# Percolation as the one-state limit of the Potts model, with a ghost field

## Premises and conventions

Let a finite graph have $N$ sites and $N_b$ bonds. Each site $i$ carries a colour $\sigma_i\in\{1,\dots,q\}$, with $q$ a positive integer. Bond $b=(ij)$ has a dimensionless coupling $K_b\ge 0$, which is the interaction energy divided by the thermal energy. A colouring has the weight $\prod_b \exp(K_b\,\delta_b)$, where $\delta_b=1$ if the two ends of $b$ have equal colours and $\delta_b=0$ otherwise. The partition function is

$$Z=\sum_{\{\sigma\}}\prod_b e^{K_b\delta_b}. \tag{1}$$

In bond percolation on the same graph, each bond is occupied independently with probability $p_b$ and vacant with probability $1-p_b$. A cluster is a maximal set of sites connected by occupied bonds; an isolated site is a cluster of size 1. For a set $A$ of occupied bonds, $C(A)$ is the number of clusters, and

$$P(A)=\prod_{b\in A}p_b\prod_{b\notin A}(1-p_b) \tag{2}$$

is its probability. Angular brackets $\langle\cdots\rangle_p$ denote the average with $P(A)$.

## The mapping

Set

$$p_b=1-e^{-K_b}. \tag{3}$$

Since $\delta_b$ takes the values 0 and 1, the bond weight can be written as

$$e^{K_b\delta_b}=e^{K_b}\left[(1-p_b)+p_b\,\delta_b\right]. \tag{4}$$

For $\delta_b=0$ the right side is $e^{K_b}e^{-K_b}=1$, and for $\delta_b=1$ it is $e^{K_b}$, so both cases agree with the left side.

Insert (4) in (1) and multiply out the brackets. Each term of the product selects either $p_b\delta_b$ or $1-p_b$ for every bond. Let $A$ be the set of bonds for which $p_b\delta_b$ is selected. Then

$$Z=e^{\sum_b K_b}\sum_A P(A)\sum_{\{\sigma\}}\prod_{b\in A}\delta_b. \tag{5}$$

The last product equals 1 if every bond in $A$ joins equal colours, and 0 otherwise. By following occupied bonds, one sees that the first case occurs precisely when the colour is constant on each cluster. The clusters choose their colours independently, with $q$ possibilities each, so the sum over colours is $q^{C(A)}$. Hence

$$Z=e^{\sum_b K_b}\,\big\langle q^{C}\big\rangle_p. \tag{6}$$

For equal couplings $K_b=K$ the prefactor is $e^{KN_b}$. This is the Fortuin–Kasteleyn representation.

The right side of (6) is a polynomial in $q$ at fixed couplings. A polynomial is determined by its values at all positive integers, so (6) defines a unique polynomial continuation of $Z$ to real $q$. Derivatives with respect to $q$ refer to this continuation, with all $K_b$, and therefore all $p_b$, held fixed.

## The cluster number

At $q=1$ the average in (6) is $\langle 1\rangle_p=1$. Therefore

$$\left.\frac{\partial\ln Z}{\partial q}\right|_{q=1}
=\left.\frac{\langle C\,q^{C-1}\rangle_p}{\langle q^{C}\rangle_p}\right|_{q=1}
=\langle C\rangle_p. \tag{7}$$

The prefactor in (6) does not depend on $q$ and drops out. The value of $Z$ at $q=1$ contains no cluster information, but its slope there gives the mean cluster number.

## The pair connectedness

Let $i\leftrightarrow j$ mean that $i$ and $j$ belong to the same cluster. To find the thermal average of $\delta_{\sigma_i\sigma_j}$, insert this factor in the colour sum of (5). If $i\leftrightarrow j$, the factor is 1 for every allowed colouring and the sum remains $q^{C(A)}$. If $i$ and $j$ are in different clusters, these two clusters must share one colour, and the sum becomes $q^{C(A)-1}$.

Define the weighted cluster probability

$$P_q(A)=\frac{P(A)\,q^{C(A)}}{\langle q^C\rangle_p}. \tag{8}$$

Division by $Z$ then gives

$$\langle\delta_{\sigma_i\sigma_j}\rangle=P_q(i\leftrightarrow j)+\frac1q\left[1-P_q(i\leftrightarrow j)\right]. \tag{9}$$

Solving for the probability yields, for $q\ge2$,

$$\frac{q\,\langle\delta_{\sigma_i\sigma_j}\rangle-1}{q-1}=P_q(i\leftrightarrow j). \tag{10}$$

The normalised spin correlation is thus the pair connectedness in the cluster ensemble weighted by $q^C$. The right side is a rational function of $q$, continuous at $q=1$, where (8) reduces to $P(A)$. The limit $q\to1$ of the continued correlation is the pair connectedness of ordinary bond percolation.

## The ghost field

Now take equal lattice couplings $K$ and add a field $h>0$ that favours colour 1:

$$Z(h)=\sum_{\{\sigma\}}\exp\Big(K\sum_b\delta_b+h\sum_i\delta_{\sigma_i,1}\Big). \tag{11}$$

The field can be represented by bonds. Add one further site $g$, the ghost, and join it to every lattice site by a bond of coupling $h$. Let $Z^+$ be the zero-field partition function of this enlarged graph. If $\sigma_g=1$, the ghost bonds contribute exactly the field term of (11). Any other value of $\sigma_g$ gives the same sum after a relabelling of colours. Hence

$$Z^+=q\,Z(h). \tag{12}$$

The mapping (6) holds for bond-dependent couplings, so it applies to $Z^+$. By (3), a ghost bond is occupied with probability

$$r=1-e^{-h}. \tag{13}$$

One cluster of the enlarged graph contains $g$. The other clusters are the lattice clusters that have no occupied ghost bond; let their number be $C_0$. The total is $C_0+1$, and the factor $q$ in (12) removes the contribution of the ghost's own cluster:

$$Z(h)=e^{KN_b+hN}\,\big\langle q^{C_0}\big\rangle. \tag{14}$$

Here the average includes lattice and ghost bonds. Carry out the ghost average first, at a fixed set of occupied lattice bonds. A lattice cluster $c$ of $s_c$ sites has no occupied ghost bond with probability $(1-r)^{s_c}=e^{-hs_c}$. It then contributes a factor $q$; otherwise it contributes a factor 1. Different clusters have different ghost bonds and are independent, so

$$Z(h)=e^{KN_b+hN}\Big\langle\prod_c\left[1+(q-1)e^{-hs_c}\right]\Big\rangle_p. \tag{15}$$

At $q=1$ each bracket equals 1. Differentiating the product there leaves one term for each cluster:

$$\left.\frac{\partial\ln Z(h)}{\partial q}\right|_{q=1}=\Big\langle\sum_c e^{-hs_c}\Big\rangle_p. \tag{16}$$

The ghost field therefore turns the cluster number into a generating function for cluster sizes.

The magnetisation follows from (10) with $j=g$. Write $s_i$ for the size of the lattice cluster containing $i$. In the limit $q\to1$, the probability that $i$ is connected to the ghost gives

$$\lim_{q\to1}\frac{q\,\langle\delta_{\sigma_i,1}\rangle-1}{q-1}=1-\big\langle e^{-hs_i}\big\rangle_p. \tag{17}$$

### A triangle evaluated from both sides

For three sites joined by three bonds, group the colourings in (11) by the number of sites with colour 1. With three, two, one and no such sites, the sum is

$$\begin{aligned}
Z(h)={}&e^{3K+3h}+3(q-1)e^{K+2h}\\
&+3e^h\left[(q-1)e^K+(q-1)(q-2)\right]\\
&+(q-1)e^{3K}+3(q-1)(q-2)e^K\\
&+(q-1)(q-2)(q-3).
\end{aligned} \tag{18}$$

Differentiate at $q=1$, divide by $Z(h)|_{q=1}=e^{3K+3h}$, and write $x=e^{-h}$ and $e^{-K}=1-p$. The result is

$$3x(1-p)^2+3x^2p(1-p)^2+x^3(3p^2-2p^3). \tag{19}$$

Direct counting gives three single sites with probability $(1-p)^3$, a pair and a single site with probability $3p(1-p)^2$, and one triple with probability $3p^2(1-p)+p^3$. The corresponding average of $\sum_c x^{s_c}$ is

$$3x(1-p)^3+3p(1-p)^2(x+x^2)+x^3(3p^2-2p^3), \tag{20}$$

which equals (19), because $(1-p)^3+p(1-p)^2=(1-p)^2$.

## Passage to the Bethe lattice

The Bethe lattice is the infinite connected tree in which every site has $z\ge3$ neighbours. Take $0<p<1$ and $h>0$, so that $0<x=e^{-h}<1$. Let $n_s$ be the number of clusters of finite size $s$ per site, defined by

$$s\,n_s=\Pr(s_0=s), \tag{21}$$

where $s_0$ is the size of the cluster containing a chosen site. The required function is

$$G(h)=\sum_{s=1}^{\infty}n_s e^{-hs}. \tag{22}$$

To connect (16) with this infinite lattice without boundary sites, use a sequence of finite graphs in which every site has $z$ neighbours and whose shortest cycle grows without bound. The Erdős–Sachs theorem guarantees that such graphs exist. On each graph, a cluster of size $s$ is counted once if each of its sites is given the weight $1/s$. Thus

$$\frac1N\Big\langle\sum_c e^{-hs_c}\Big\rangle_p=\frac1N\sum_i\Big\langle\frac{e^{-hs_i}}{s_i}\Big\rangle_p. \tag{23}$$

Whether $s_i=s$ is decided by bonds within distance $s$ of $i$. Once the shortest cycle is longer than $2s+1$, this neighbourhood is a tree, and $\Pr(s_i=s)=s\,n_s$. For any cut-off $S$, all terms with $s_i\le S$ therefore approach those of (22). Terms with $s_i>S$ contribute at most $e^{-hS}$ on the finite graph and on the Bethe lattice. Letting first $N\to\infty$ and then $S\to\infty$ gives

$$\lim_{N\to\infty}\frac1N\left.\frac{\partial\ln Z(h)}{\partial q}\right|_{q=1}=G(h). \tag{24}$$

The derivative at $q=1$ is taken before the limit of large $N$.

## The branch equation

Choose a site and one of its bonds. The branch behind this bond contains the sites connected to the chosen site through it. Let $T$ be the average of $x^{\text{branch size}}$, where an infinite branch contributes 0 because $x<1$.

With probability $1-p$ the bond is vacant, and the branch has size 0. With probability $p$ the bond is occupied; the branch then contains the site at its far end and the $z-1$ further branches starting there. These branches are independent and have the same distribution. Therefore

$$T=1-p+pu,\qquad u=xT^{z-1}. \tag{25}$$

The solution is unique in $(0,1)$. Indeed, $f(t)=1-p+pxt^{z-1}-t$ is convex on $[0,1]$, with $f(0)=1-p>0$ and $f(1)=-p(1-x)<0$, so it has one zero there. Convexity also gives $f(1)\ge f'(T)(1-T)$, hence $f'(T)<0$. Multiplied by $T$, this inequality reads

$$T-(z-1)pu>0. \tag{26}$$

The chosen site has $z$ independent branches. Its cluster therefore gives

$$M(h)=\sum_s s\,n_s e^{-hs}=xT^z=uT. \tag{27}$$

By (17), $1-M(h)$ is the magnetisation in the limit $q\to1$.

## Integration to the generating function

Differentiating (22) term by term gives $x\,dG/dx=M=uT$. This can be integrated by using $u$ as the variable. The logarithmic derivative of $u=xT^{z-1}$, together with $dT=p\,du$, is

$$\frac{du}{u}=\frac{dx}{x}+(z-1)\frac{p\,du}{T}. \tag{28}$$

Multiplication by $uT$ and rearrangement give

$$uT\,\frac{dx}{x}=\left[T-(z-1)pu\right]du. \tag{29}$$

The left side is $dG$. Substituting $T=1-p+pu$ on the right gives

$$\frac{dG}{du}=1-p-(z-2)pu. \tag{30}$$

As $x\to0$, both $u$ and $G$ vanish. Integration from this point yields the result

$$G(h)=(1-p)u-\frac{z-2}{2}\,p\,u^2. \tag{31}$$

A second derivative with respect to the field weights large clusters more strongly. From (27), $dM=(T+pu)\,du$. With (29), and with (26) ensuring a positive denominator,

$$\sum_s s^2n_se^{-hs}=-\frac{dM}{dh}=\frac{uT(T+pu)}{T-(z-1)pu}. \tag{32}$$

## The individual cluster numbers

Equation (25) has the form $u=x\,\phi(u)$ with $\phi(u)=(1-p+pu)^{z-1}$ and $\phi(0)\ne0$. Let $[u^k]$ denote the coefficient of $u^k$. Lagrange inversion applied to (31) gives

$$n_s=\frac1s[u^{s-1}]\left\{\left[1-p-(z-2)pu\right](1-p+pu)^{(z-1)s}\right\}. \tag{33}$$

Put $m=(z-1)s$. The two terms in the first bracket give

$$n_s=\frac{p^{s-1}(1-p)^{m-s+2}}{s}\left[\binom{m}{s-1}-(z-2)\binom{m}{s-2}\right], \tag{34}$$

where the second binomial is 0 for $s=1$. Since

$$\binom{m}{s-2}=\frac{s-1}{m-s+2}\binom{m}{s-1},\qquad m-s+2=(z-2)s+2, \tag{35}$$

the bracket in (34) equals $z\binom{m}{s-1}/[(z-2)s+2]$. Thus

$$n_s=\frac{z\,[(z-1)s]!}{s!\,[(z-2)s+2]!}\;p^{s-1}(1-p)^{(z-2)s+2}. \tag{36}$$

For $s=1$ this is $(1-p)^z$, the probability that all $z$ bonds of a site are vacant. For $s=2$ it is $(z/2)p(1-p)^{2z-2}$: there are $z/2$ bonds per site, and $2z-2$ bonds surround each pair.

## Numerical illustration: defect clusters beside an electrode

Consider a model memory oxide in which electrically active defects are the sites of a Bethe lattice with an assumed coordination $z=$ 3. Two neighbouring defects are linked with an assumed probability $p=$ 0.6. Each defect is also linked directly to an electrode with an assumed probability $r=$ 0.02. All links are independent. The electrode plays the part of the ghost, and a cluster without an electrode link is called floating. Then $G$ is the number of floating clusters per defect, and $M$ is the fraction of defects that belong to them.

The corresponding Potts parameters are $K=-\ln(1-p)=$ 0.916 and $h=-\ln(1-r)=$ 0.0202. For $z=3$, (25) is a quadratic equation whose root in $(0,1)$ is

$$T=\frac{1-\sqrt{1-4px(1-p)}}{2px}. \tag{37}$$

With $x=1-r=$ 0.980, this gives $T=$ 0.6434 and $u=xT^2=$ 0.4057. Equation (31) becomes $G=(1-p)u-pu^2/2$, and the slope of $\ln Z(h)$ per site is

$$\lim_{N\to\infty}\frac1N\left.\frac{\partial\ln Z(h)}{\partial q}\right|_{q=1}=G.$$

Its value is $G=$ 0.1129 floating clusters per defect.

The series (22) gives the same number from the separate cluster sizes:

| Size $s$ | $n_s$ | $n_se^{-hs}$ |
|---|---:|---:|
| 1 | 0.0640 | 0.0627 |
| 2 | 0.0230 | 0.0221 |
| 3 | 0.0111 | 0.0104 |
| 4 | 0.00619 | 0.00571 |
| 5 and larger | | 0.0119 |
| Sum | | 0.1129 |

From (27), the floating fraction is $M=uT=$ 0.261, so a fraction 0.739 of the defects is connected to the electrode. A floating cluster contains on average $M/G=$ 2.31 defects. If instead a floating defect is picked at random, (32) divided by $M$ gives a mean cluster size of 5.66.

The limit $h\to0^+$ separates the infinite clusters from the direct electrode links. At $x=1$ the square root in (37) is $|1-2p|$. Hence $T\to1$ for $p\le1/2$ and $T\to(1-p)/p$ for $p>1/2$. The chosen $p$ lies in the second range, and the fraction of defects in infinite clusters is

$$1-M(0^+)=1-\left(\frac{1-p}{p}\right)^3,$$

which equals 0.704. The difference from the connected fraction at the chosen field, 0.0352, is the fraction of defects in finite clusters that have at least one electrode link.

The plot below shows the connected fraction $1-M$ against $p$ at fixed $z=$ 3, for three electrode-link probabilities $r$ and in the limit $r\to0^+$. In the limit, the fraction is zero up to $p=1/2$ and rises from there with a kink, whereas a nonzero $r$ rounds this onset and leaves some defects connected below it. At the chosen $p$, the vertical distance between the curve for $r=$ 0.02 and the limiting curve is the contribution of the finite clusters.

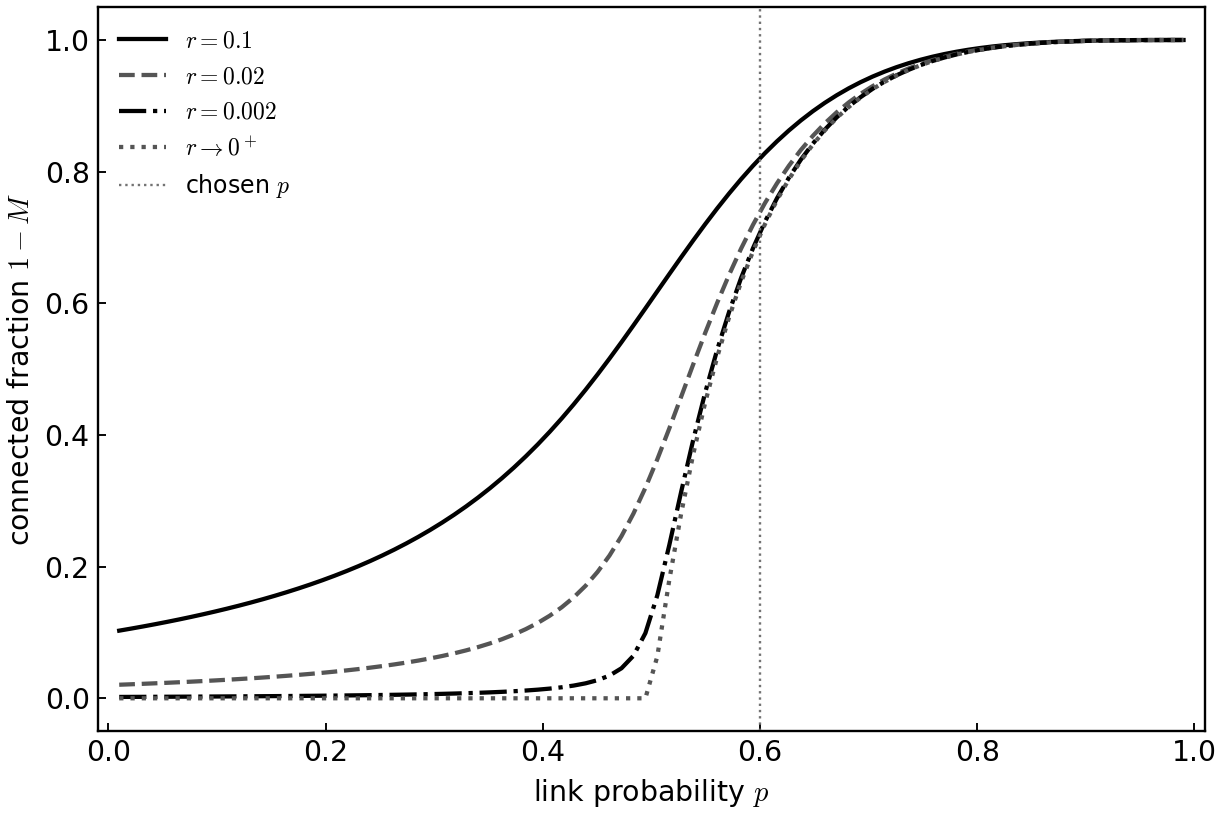

